\section{Limits and scaling of a line source with power-law diffusivity}

\subsection{Scaling solution}

A dose $Q$, in atoms per unit length of a straight line, lies on the reflecting surface of a half-space that holds no other dopant. With $r$ the distance from the line, $m>0$ and constant $D_0$ and $C_r$,
\begin{equation}
\frac{\partial C}{\partial t}=\frac1r\frac{\partial}{\partial r}\left[rD_0\left(\frac{C}{C_r}\right)^{m}\frac{\partial C}{\partial r}\right],\qquad \pi\int_0^\infty Cr\,dr=Q .
\label{eq:pde}
\end{equation}
The radial flux has no component normal to the surface. $D_0$ and $C_r$ enter through $K=D_0/C_r^m$ alone. From $K$, $t$ and $Q$, with atom number counted as a dimension, the one length is $(KtQ^m)^{1/(2m+2)}$. Hence the front radius obeys $R_p\propto t^{1/(2m+2)}$, and dose conservation gives $C\propto R_p^{-2}$ at fixed $r/R_p$.

For such a profile, continuity requires the flux $rC/[(2m+2)t]$. Equating it to the diffusive flux gives
\begin{equation}
\frac{\partial C^m}{\partial r}=-\frac{mC_r^m\,r}{(2m+2)D_0t} .
\end{equation}
Integration up to the front, where $C$ and the flux vanish, and the dose condition yield
\begin{equation}
C=C_r\tau^{-1/(m+1)}\left(1-\frac{r^2}{R_p^2}\right)^{1/m},\qquad
R_p^2=a^2\,\frac{m+1}{m}\,\tau^{1/(m+1)},
\label{eq:sol}
\end{equation}
for $r<R_p$ and $C=0$ beyond, with
\begin{equation}
a^2=\frac{2Q}{\pi C_r},\qquad \tau=\frac{4D_0t}{a^2} .
\end{equation}
The peak passes $C_r$ at $\tau=1$ for every $m$.

\subsection{Small and large exponent}

Let $s=r^2/(4D_0t)$. At fixed $s$ and $\tau$, expanding the logarithm of $C$ in $m$ gives
\begin{equation}
C=\frac{Q\,e^{-s}}{2\pi D_0t}\left\{1+m\left[\ln\tau+s(1-\ln\tau)-\frac{s^2}{2}\right]+O(m^2)\right\}.
\end{equation}
The leading term is the Gaussian of constant diffusivity. The front recedes to infinity as $m\to0$:
\begin{equation}
R_p^2=\frac{a^2\tau}{m}\left[1+m(1-\ln\tau)+O(m^2)\right].
\end{equation}
For $m\to\infty$ at fixed $\tau$ the profile tends to a half-disc of concentration $C_r$ and radius $a$:
\begin{equation}
R_p^2=a^2\left[1+\frac{1+\ln\tau}{m}+O(m^{-2})\right].
\end{equation}
The two leading forms of $R_p^2$ cross at $m=\tau$.

\subsection{Finite source}

Let the initial profile be $C\propto(1-r^2/R_0^2)^{1/m}$ with dose $Q$. It equals solution \eqref{eq:sol} at an age $t_0$ fixed by $R_p(t_0)=R_0$, so $t$ is replaced by $t+t_0$:
\begin{equation}
R=R_0(1+\theta)^{1/(2m+2)},\qquad
\theta=\frac{t}{t_0}=\frac{4D_0t}{a^2}\left[\frac{(m+1)a^2}{mR_0^2}\right]^{m+1}.
\end{equation}
Since $\theta\propto D_0tQ^mC_r^{-m}R_0^{-2m-2}$, small $t$, $D_0$ or $Q$, and large $C_r$ or $R_0$, give the first form below. The opposite limits give the second:
\begin{equation}
R=R_0\left[1+\frac{\theta}{2m+2}+O(\theta^2)\right],\qquad
R=R_p\left[1+\frac{1}{(2m+2)\theta}+O(\theta^{-2})\right].
\end{equation}
The leading forms cross at $\theta=1$. Varying one parameter at a time puts the crossovers at
\begin{equation}
\frac{t}{\theta},\quad \frac{D_0}{\theta},\quad Q\theta^{-1/m},\quad C_r\theta^{1/m},\quad R_0\theta^{1/(2m+2)}=R_p .
\end{equation}

\subsection{Numbers for a model zinc stripe}

A model of a zinc stripe in gallium arsenide takes the assumed exponent $m=$ 2 and the assumed values $D_0=$ 10⁻¹² cm$^2$/s and $C_r=$ 10¹⁹ cm$^{-3}$. The given conditions are $Q=$ 10¹¹ cm$^{-1}$, $R_0=$ 500 nm and $t=$ 3600 s. The results are the model's.

\begin{center}
\begin{tabular}{ll}
Quantity & Value \\ \hline
$a$ & 798 nm \\
$\tau$, also the crossover exponent & 2.26 \\
$\theta$ & 126 \\
Point-source front $R_p$ & 1120 nm \\
Finite-source front $R$ & 1120 nm \\
Peak concentration at $t$ & 7.60 × 10¹⁸ cm$^{-3}$ \\
Leading relative correction to $R_p$ & 0.00132 \\
Crossover time $t_0$ & 28.6 s \\
Crossover dose & 8.91 × 10⁹ cm$^{-1}$ \\
Crossover diffusivity $D_0/\theta$ & 7.93 × 10⁻¹⁵ cm$^2$/s \\
Crossover reference concentration & 1.12 × 10²⁰ cm$^{-3}$
\end{tabular}
\end{center}

Here $\theta>1$, so the stripe lies on the point-source side of the crossover. Doubling the time in the point-source law multiplies the front radius by $2^{1/6}=$ 1.12.

The finite-source front $R$ is compared with the point-source front $R_p$ as a function of time, at fixed $m=$ 2, $D_0=$ 10⁻¹² cm$^2$/s, $C_r=$ 10¹⁹ cm$^{-3}$, $Q=$ 10¹¹ cm$^{-1}$ and $R_0=$ 500 nm. Well before $t_0=$ 28.6 s, $R$ stays close to $R_0$; well after it, $R$ merges with $R_p$. The two leading forms, $R_0$ and $R_p$, cross at $t_0$, where $R$ lies above both.

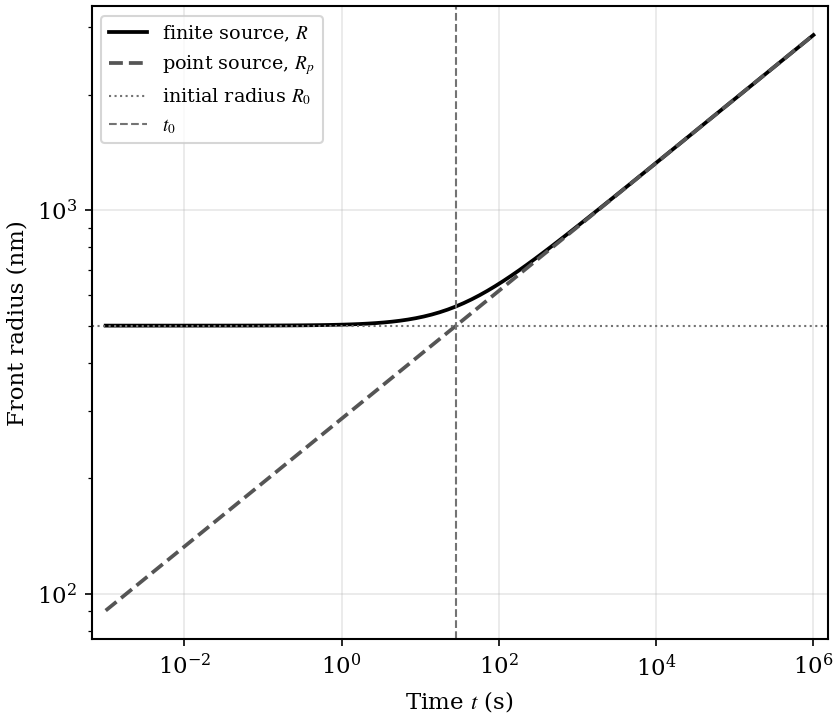

